# Deep-state density from integrated subgap absorption: limits and scaling

## Model and dimensions

Consider $N$ absorbing electrons per volume in a transparent, nonmagnetic host of constant index $n$. Their orientation-averaged oscillator strength $f$ is defined with the free-electron mass $m$. We use SI units, fields varying as $e^{-i\omega t}$ and the intensity absorption coefficient $\alpha$. The electrons are driven by the macroscopic field, with no local-field correction.

The band area $S=\int_0^\infty\alpha\,d\omega$ has units of $\mathrm{m^{-1}s^{-1}}$, so $S/N$ has units of $\mathrm{m^2/s}$. The one combination of $e^2/\varepsilon_0$, $m$ and $c$ with these units is $e^2/(\varepsilon_0mc)$. To find the prefactor, model the band as a Lorentz oscillator with resonance $\omega_0$ and damping $0<\gamma<\omega_0$:

$$\varepsilon=n^2(1+\chi),\qquad \chi=\frac{\Omega^2}{\omega_0^2-\omega^2-i\gamma\omega},\qquad \Omega^2=\frac{Nfe^2}{\varepsilon_0mn^2}.$$

Then $\alpha=(2n\omega/c)\,\mathrm{Im}\sqrt{1+\chi}$.

## The area rule

The zeros and poles of $1+\chi$ lie in the lower half-plane. Hence $g=\sqrt{1+\chi}-1$ is analytic in the upper half-plane, where it decays as $-\Omega^2/(2\omega^2)$. Closing the contour with a large semicircle gives a principal value of $i\pi\Omega^2/2$ for the integral of $\omega g$ along the real axis. Since $\omega\,\mathrm{Im}\,g$ is even, $S=\pi n\Omega^2/(2c)$, or

$$\boxed{Nf=\frac{2nm\varepsilon_0c}{\pi e^2}\int_0^\infty\alpha\,d\omega}$$

The area fixes the product $Nf$, independently of $\omega_0$ and $\gamma$. With photon energy $E=\hbar\omega$, the rule reads $Nf=Kn\int\alpha\,dE$, where $K=2m\varepsilon_0c/(\pi e^2\hbar)$ equals 9.11 × 10¹⁵ cm⁻² eV⁻¹.

## Four dimensionless parameters

**Band strength.** At resonance $\chi=is$, with $s=\Omega^2/(\gamma\omega_0)$. Define $\alpha_0=n\Omega^2/(c\gamma)$. Taking the complex square root gives

$$P(s)=\frac{\alpha(\omega_0)}{\alpha_0}=\sqrt{\frac{2}{1+\sqrt{1+s^2}}}.$$

Absorption at resonance therefore grows as $N$ for small $s$ and as $\sqrt N$ for large $s$, while the full area stays linear in $N$.

**Spectral window.** From here on take $s\ll1$. To first order in $\chi$,

$$\alpha=\frac{\alpha_0}{1+y^2},\qquad y=\frac{\omega^2-\omega_0^2}{\gamma\omega}.$$

Inverting gives $\omega=\gamma y/2+\sqrt{\omega_0^2+\gamma^2y^2/4}$, so $d\omega/dy$ is $\gamma/2$ plus a term odd in $y$. A window with $\omega_1\omega_2=\omega_0^2$ spans $-w<y<w$, where $w=(\omega_2-\omega_1)/\gamma$. The odd term integrates to zero, leaving $S=\pi\alpha_0\gamma/2$ and a captured fraction

$$F(w)=\frac{2}{\pi}\arctan w.$$

**Film thickness.** For a single pass through thickness $d$, without reflection or interference, the absorbed fraction is $1-e^{-\alpha d}$. Treating this fraction as $\alpha d$ multiplies the full area by

$$G(\tau)=\frac{1}{\pi\tau}\int_{-\infty}^{\infty}\left[1-e^{-\tau/(1+y^2)}\right]dy,\qquad \tau=\alpha_0d.$$

The substitution $y=\tan\theta$ gives $d(\tau G)/d\tau=e^{-\tau/2}I_0(\tau/2)$, with $I_k$ the modified Bessel functions. Integrating from zero,

$$G(\tau)=e^{-\tau/2}\left[I_0(\tau/2)+I_1(\tau/2)\right].$$

**Host index.** If the host index varies with frequency, weak absorption gives $\alpha=\omega\,\mathrm{Im}\,\varepsilon/[c\,n(\omega)]$, so $n$ moves inside the integral. For a linear variation across the window, this amounts to evaluating $n$ at the $\alpha$-weighted mean frequency.

A local field is a separate premise. Suppose the Clausius–Mossotti relation $(\varepsilon-1)/(\varepsilon+2)=p$ holds, where $p$ is the total polarizability per volume divided by $3\varepsilon_0$. Then $d\varepsilon/dp=(\varepsilon+2)^2/3$, compared with 3 without a local field. The absorption of dilute centres is thus multiplied by

$$L(n)=\left(\frac{n^2+2}{3}\right)^2,$$

and the boxed value must be divided by $L$ if $f$ denotes the strength of the bare centre.

## Limits and crossovers

Expanding the four closed forms at each end gives the leading corrections below. For large $\tau$ we use $e^{-x}I_k(x)\simeq[1-(4k^2-1)/(8x)]/\sqrt{2\pi x}$. A crossover is defined as the point where the two leading terms are equal.

| Factor | Small parameter (for $L$, $n\to1$) | Large parameter | Crossover |
|---|---|---|---|
| $P(s)$ | $1-s^2/8$ | $\sqrt{2/s}\,[1-1/(2s)]$ | $s=2$ |
| $F(w)$ | $(2w/\pi)(1-w^2/3)$ | $1-2/(\pi w)$ | $w=\pi/2$ |
| $G(\tau)$ | $1-\tau/4$ | $(2/\sqrt{\pi\tau})\,[1-1/(4\tau)]$ | $\tau=4/\pi$ |
| $L(n)$ | $1+4(n-1)/3$ | $(n^4/9)(1+4/n^2)$ | $n=\sqrt3$ |

## Numbers for a model zinc tin oxide film

Assume a constant index of 2.0, a band at 1.8 eV with width $\hbar\gamma$ of 0.5 eV, and an oscillator strength of 0.2. The results belong to this model. Take a film 100 nm thick and an illustrative area $\int\alpha\,dE$ of 300 eV/cm between 1.2 and 2.7 eV.

Here $w$ is 3.0, so the window captures 79.5 % of the band and the full area is 377 eV/cm. The area rule gives $Nf$ = 6.87 × 10¹⁸ cm⁻³ and a density of absorbing deep-state electrons $N$ = 3.44 × 10¹⁹ cm⁻³.

- **Strength.** $\alpha_0$ is 480 cm⁻¹ and $s$ is 0.00263, so $1-P$ is 8.7 × 10⁻⁷. The crossover lies at $Nf=2\varepsilon_0mn^2\gamma\omega_0/e^2$, or 5.22 × 10²¹ cm⁻³.
- **Thickness.** $\tau$ is 0.00480, so the linear reading of the absorbed fraction loses 0.12 % of the full area. The crossover thickness is 26.5 µm.
- **Window.** The missing fraction falls as $1/w$ at large $w$. Capturing 90 % would take a window 3.16 eV wide.
- **Local field.** $L$ is 4.0. Reading the assumed $f$ as a bare-centre strength lowers $N$ to 8.59 × 10¹⁸ cm⁻³.

In this model the window loss exceeds the thickness loss, which exceeds the strength correction. The local-field premise changes $N$ by a larger factor than any of the three, and $N$ scales inversely with the assumed $f$.

The window loss $1-F$, the thickness loss $1-G$ and the strength correction $1-P$ are compared below as the area in the window, and with it $N$, is varied at fixed $n$ = 2.0, $\hbar\omega_0$ = 1.8 eV, $\hbar\gamma$ = 0.5 eV, $w$ = 3.0 and $d$ = 100 nm. The window loss stays at 20.5 %, while $1-G\simeq\tau/4$ grows as $N$ and $1-P\simeq s^2/8$ as $N^2$. Their order is the same over the whole range, well to either side of the model film's 300 eV/cm.

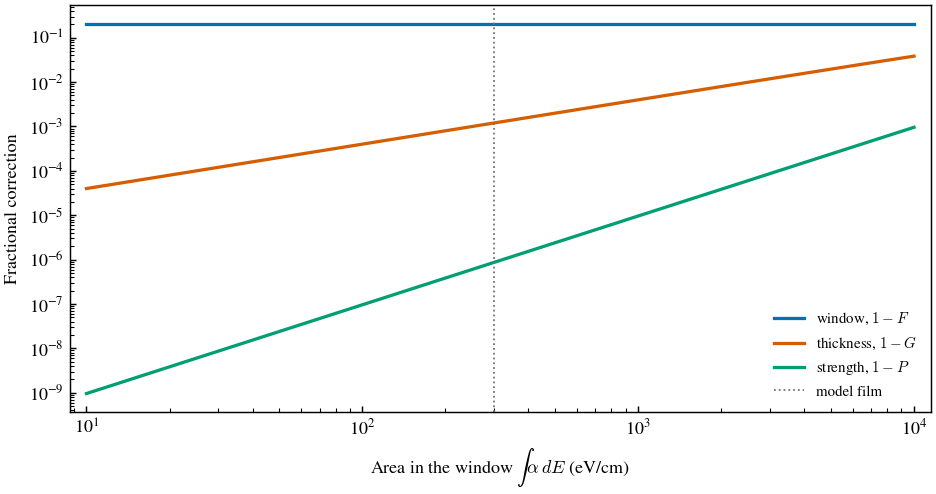

